## Mode Grüneisen parameters from third-order elastic constants

**Conventions.** Repeated indices are summed. The strain-energy density $\phi$ refers to unit volume of the unstressed crystal, whose density is $\rho_0$ and whose material coordinates are $a_j$. With the deformation gradient $F_{ij}=\partial x_i/\partial a_j$, the Lagrangian strain is $\eta_{jk}=\tfrac12(F_{ij}F_{ik}-\delta_{jk})$. Brugger's elastic constants are the derivatives at $\eta=0$

$$C_{jkmn}=\frac{\partial^2\phi}{\partial\eta_{jk}\partial\eta_{mn}},\qquad C_{jkmunv}=\frac{\partial^3\phi}{\partial\eta_{jk}\partial\eta_{mu}\partial\eta_{nv}} .$$

They are taken in the limit $T\to0$, where isothermal and adiabatic values coincide. Waves are long compared with the lattice spacing, and their frequencies depend on strain alone (quasiharmonic premise).

### Problem 1. A wave in a strained crystal

A small plane wave $u_i=U_i\,e^{i(kN_ja_j-\omega t)}$, with unit vectors $N$ and $U$, runs through a crystal held at uniform strain $\eta$. Find the eigenvalue equation for $w=\rho_0W^2$, where $W=\omega/k$ is the natural velocity.

**Solution.** The equation of motion in material coordinates is $\rho_0\ddot u_i=\partial P_{im}/\partial a_m$, with $P_{im}=\partial\phi/\partial F_{im}=F_{ik}t_{km}$ and $t_{km}=\partial\phi/\partial\eta_{km}$. The wave changes $F_{ik}$ by $\partial u_i/\partial a_k$, and it changes $\eta_{ln}$ by the symmetric part of $F_{pl}\,\partial u_p/\partial a_n$. To first order in $u$,

$$\rho_0\ddot u_i=\left[\delta_{ip}t_{mn}+F_{ik}F_{pl}C_{kmln}(\eta)\right]\frac{\partial^2u_p}{\partial a_m\partial a_n},$$

where $C_{kmln}(\eta)$ is the second derivative of $\phi$ at the strain $\eta$. Inserting the wave gives

$$wU_i=\Lambda_{ip}U_p,\qquad \Lambda_{ip}=\delta_{ip}t_{mn}N_mN_n+F_{ik}F_{pl}C_{kmln}(\eta)N_mN_n .$$

The matrix $\Lambda$ is real and symmetric.

### Problem 2. The tensor of mode parameters

Define $\gamma_{jk}=-\partial\ln\omega/\partial\eta_{jk}$ at fixed material wave vector $kN$, with $d\ln\omega=-\gamma_{jk}\,d\eta_{jk}$ summed over all nine index pairs. Find $\gamma_{jk}$ at zero strain.

**Solution.** Since $\omega=Wk$ with $k$ fixed, $\gamma_{jk}=-(1/2w)\,\partial w/\partial\eta_{jk}$. A rotation of the strained crystal turns $\Lambda$ into a similar matrix and leaves $w$ unchanged, so $F$ may be chosen symmetric: $F=1+\eta$ to first order.

For a nondegenerate mode, first-order perturbation theory gives $dw=U_iU_p\,d\Lambda_{ip}$. There are three contributions:

- The stress $t_{mn}=C_{jkmn}\,d\eta_{jk}$ gives $C_{jkmn}N_mN_n\,d\eta_{jk}$.
- The two factors $F$ give $2\,d\eta_{ik}U_i\,(C_{kmln}N_mN_nU_l)=2wU_iU_k\,d\eta_{ik}$, by the eigenvalue equation at zero strain.
- The change of $C_{kmln}(\eta)$ gives $C_{jkmunv}N_mN_nU_uU_v\,d\eta_{jk}$.

Hence

$$\gamma_{jk}=-\frac1{2w}\left[2wU_jU_k+C_{jkmn}N_mN_n+C_{jkmunv}N_mN_nU_uU_v\right].$$

In a degenerate set, $U$ must be chosen so that it diagonalises $d\Lambda$ within the set.

As an example, take a cubic crystal of point group $O_h$ with $N=[100]$, $U=[010]$ and $w=C_{44}$. In Voigt notation the brackets for $j=k=1,2,3$ are $C_{11}+C_{166}$, $2C_{44}+C_{12}+C_{166}$ and $C_{12}+C_{144}$.

### Problem 3. Volume strain of a cubic crystal

For a cubic crystal of point group $O_h$, find $\gamma=-d\ln\omega/d\ln V$. Express it first by third-order constants and then by the pressure derivative of $M=\rho v^2$, where $\rho$ and $v$ are the actual density and phase velocity.

**Solution.** Put $\eta_{jk}=e\,\delta_{jk}$. To first order $d\ln V=3\,de$, so $\gamma=\gamma_{jj}/3$. Cubic symmetry gives $C_{jjmn}=3B\delta_{mn}$ with $3B=C_{11}+2C_{12}$. The contraction $C_{jjmunv}$ is a fourth-rank cubic tensor with components

$$D_{11}=C_{111}+2C_{112},\quad D_{12}=2C_{112}+C_{123},\quad D_{44}=C_{144}+2C_{166}.$$

Let $w_D=C_{jjmunv}N_mN_nU_uU_v$. For a mode along a symmetry direction it follows from the expression for $w$ by replacing each $C$ with the corresponding $D$. Then

$$\gamma=-\frac{2w+3B+w_D}{6w}.$$

For the second form, note that the actual wave number $q$ scales as $V^{-1/3}$ and $\rho$ as $V^{-1}$. From $\omega^2=(M/\rho)q^2$,

$$\ln\omega=\tfrac12\ln M+\tfrac16\ln V+\text{const}.$$

With $B=-V\,dP/dV$ this yields

$$\gamma=-\frac16+\frac B2\,\frac{d\ln(\rho v^2)}{dP},\qquad\text{or}\qquad \frac{dM}{dP}=\frac MB\left(2\gamma+\frac13\right).$$

So $\gamma$ is negative exactly when $dM/dP<M/(3B)$. A mode whose stiffness rises with pressure more slowly than this already has a negative parameter.

### Problem 4. The thermal average at low temperature

Show that in the limit $T\to0$ the acoustic modes of an unstressed cubic crystal give a volume expansion coefficient $\beta=\gamma_0c_V/B$, where $c_V$ is the heat capacity per volume, and find $\gamma_0$.

**Solution.** The thermal part of the free energy is $k_BT\sum\ln(1-e^{-\hbar\omega/k_BT})$. In material coordinates the modes have density $V_0k^2\,dk\,d\Omega/(2\pi)^3$ for each branch $s$. As $T\to0$, the thermally excited modes obey $\omega=W_sk$, and the upper limit of $x=\hbar W_sk/k_BT$ goes to infinity. With $\int_0^\infty x^2\ln(1-e^{-x})\,dx=-2\zeta(4)$, where $\zeta$ is the Riemann zeta function,

$$F_{\rm th}=-\frac{V_0(k_BT)^4}{4\pi^3\hbar^3}\,\zeta(4)\sum_s\int\frac{d\Omega}{W_s^3}.$$

Because $F_{\rm th}\propto T^4$, the thermal energy is $E_{\rm th}=-3F_{\rm th}$. At fixed material wave vector $d(W_s^{-3})/d\ln V=3\gamma_sW_s^{-3}$. Therefore $P_{\rm th}V=-\partial F_{\rm th}/\partial\ln V=\gamma_0E_{\rm th}$, and at zero stress, where $W_s=v_s$,

$$\gamma_0=\frac{\sum_s\int\gamma_s\,v_s^{-3}\,d\Omega}{\sum_s\int v_s^{-3}\,d\Omega}.$$

Finally $\beta=(1/B)(\partial P_{\rm th}/\partial T)_V=\gamma_0c_V/B$. Since $c_V$ and $B$ are positive, $\beta$ has the sign of $\gamma_0$.

### Problem 5. A semiconductor with a negative shear-mode parameter

Consider a model undoped semiconductor of rocksalt structure, without free carriers. Its constants are assumed, in GPa:

| $C_{11}$ | $C_{12}$ | $C_{44}$ | $C_{111}$ | $C_{112}$ | $C_{123}$ | $C_{144}$ | $C_{166}$ |
|---|---|---|---|---|---|---|---|
| 120 | 20 | 20 | −900 | −100 | 10 | −10 | −45 |

Find (a) $\gamma$ for three symmetry modes, (b) the parameters in a general direction, and (c) the sign of the thermal expansion as $T\to0$.

**Solution.** (a) The bulk modulus is $B=$ 53.3 GPa, and the contracted constants $D_{11}$, $D_{12}$ and $D_{44}$ are −1100, −190 and −100 GPa. Problem 3 gives:

| $N$ | $U$ | $M=w$ | $M$ (GPa) | $\gamma$ | $dM/dP$ |
|---|---|---|---|---|---|
| $[100]$ | $[010]$ | $C_{44}$ | 20.0 | −0.833 | −0.500 |
| $[110]$ | $[1\bar10]$ | $(C_{11}-C_{12})/2$ | 50.0 | 0.650 | 1.53 |
| $[100]$ | $[100]$ | $C_{11}$ | 120 | 0.972 | 5.12 |

The $C_{44}$ shear softens under pressure and has a negative parameter. The other two modes have positive ones.

(b) Let $a=C_{11}-C_{44}$ and $b=C_{12}+C_{44}$. At zero strain $\Lambda$ has the diagonal elements $C_{44}+aN_i^2$ and the off-diagonal elements $bN_iN_j$. With $w=C_{44}+\mu$, its characteristic equation is

$$\mu^3-a\mu^2+(a^2-b^2)Q\mu-dR=0,$$

where $Q=N_1^2N_2^2+N_2^2N_3^2+N_3^2N_1^2$, $R=N_1^2N_2^2N_3^2$ and $d=(a-b)^2(a+2b)$. The three roots belong to the three branches.

Under the strain $e\,\delta_{jk}$, Problem 1 gives $d\Lambda/de=2\Lambda+3B+\Lambda_D$, where $\Lambda_D$ is the zero-strain $\Lambda$ with each $C$ replaced by $D$. The matrix thus keeps its form, and its coefficients change at the rates

$$C_{44}'=2C_{44}+3B+D_{44},\quad a'=2a+D_{11}-D_{44},\quad b'=2b+D_{12}+D_{44}.$$

Differentiating the cubic equation gives

$$\mu'=\frac{a'\mu^2-2(aa'-bb')Q\mu+d'R}{3\mu^2-2a\mu+(a^2-b^2)Q},\qquad \gamma=-\frac{C_{44}'+\mu'}{6(C_{44}+\mu)},$$

with $d'=3(a^2-b^2)a'-6b(a-b)b'$. At isolated degenerate directions the formula for $\mu'$ is replaced by its limit along the path of approach. Such directions do not affect the integrals.

Whereas the quasi-longitudinal branch keeps a positive $\gamma$ and the shear polarised along $[001]$ a negative one, the quasi-shear branch polarised in the $(001)$ plane changes sign as $N$ turns from $[100]$ to $[110]$. The figure shows $\gamma$ of these three branches against the angle between $N$ and $[100]$, with $N_3=0$ and the elastic constants fixed at the assumed values. The two shear branches start together at −0.833 along $[100]$, and the one polarised in the plane reaches 0.650 along $[110]$.

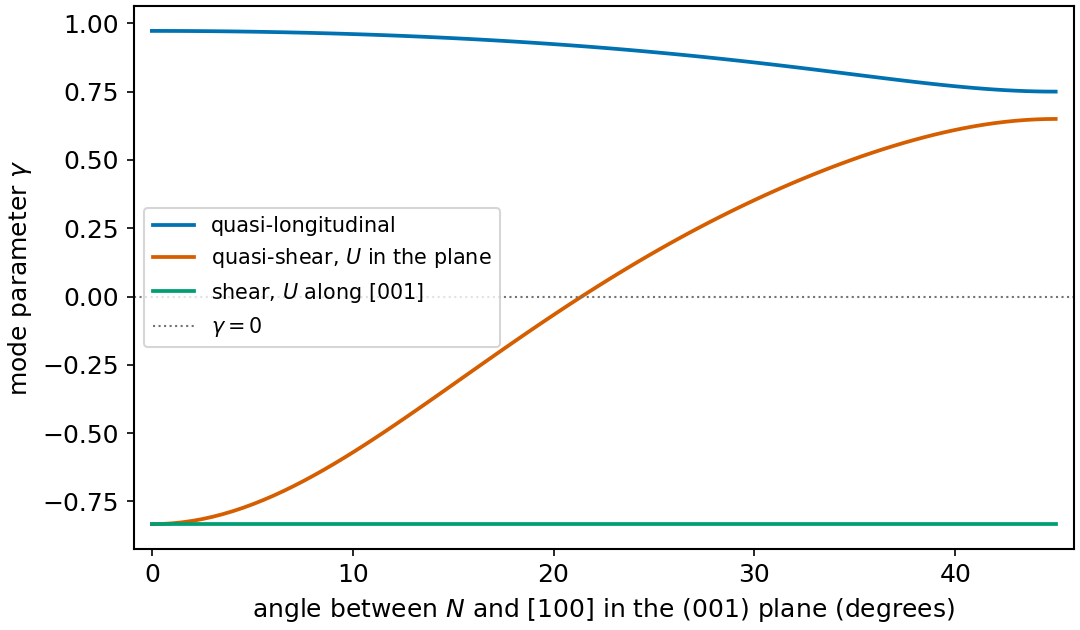

(c) By cubic symmetry it suffices to integrate over $0\le N_3\le1$ and azimuths from $0$ to $\pi/4$. Since $v^{-3}\propto w^{-3/2}$, the weighted average is

$$\gamma_0=\frac{\sum_s\int\gamma_sw_s^{-3/2}\,d\Omega}{\sum_s\int w_s^{-3/2}\,d\Omega}=\text{ −0.243 }.$$

The mean with equal weights for all directions and branches is 0.194. The factor $v^{-3}$ therefore reverses the sign. Along $[100]$ it gives each shear mode 14.7 times the weight of the longitudinal mode.

Because $\gamma_0<0$, Problem 4 gives $\beta<0$: the model crystal contracts on heating from $T=0$, although the equal-weight mean of its acoustic mode parameters is positive.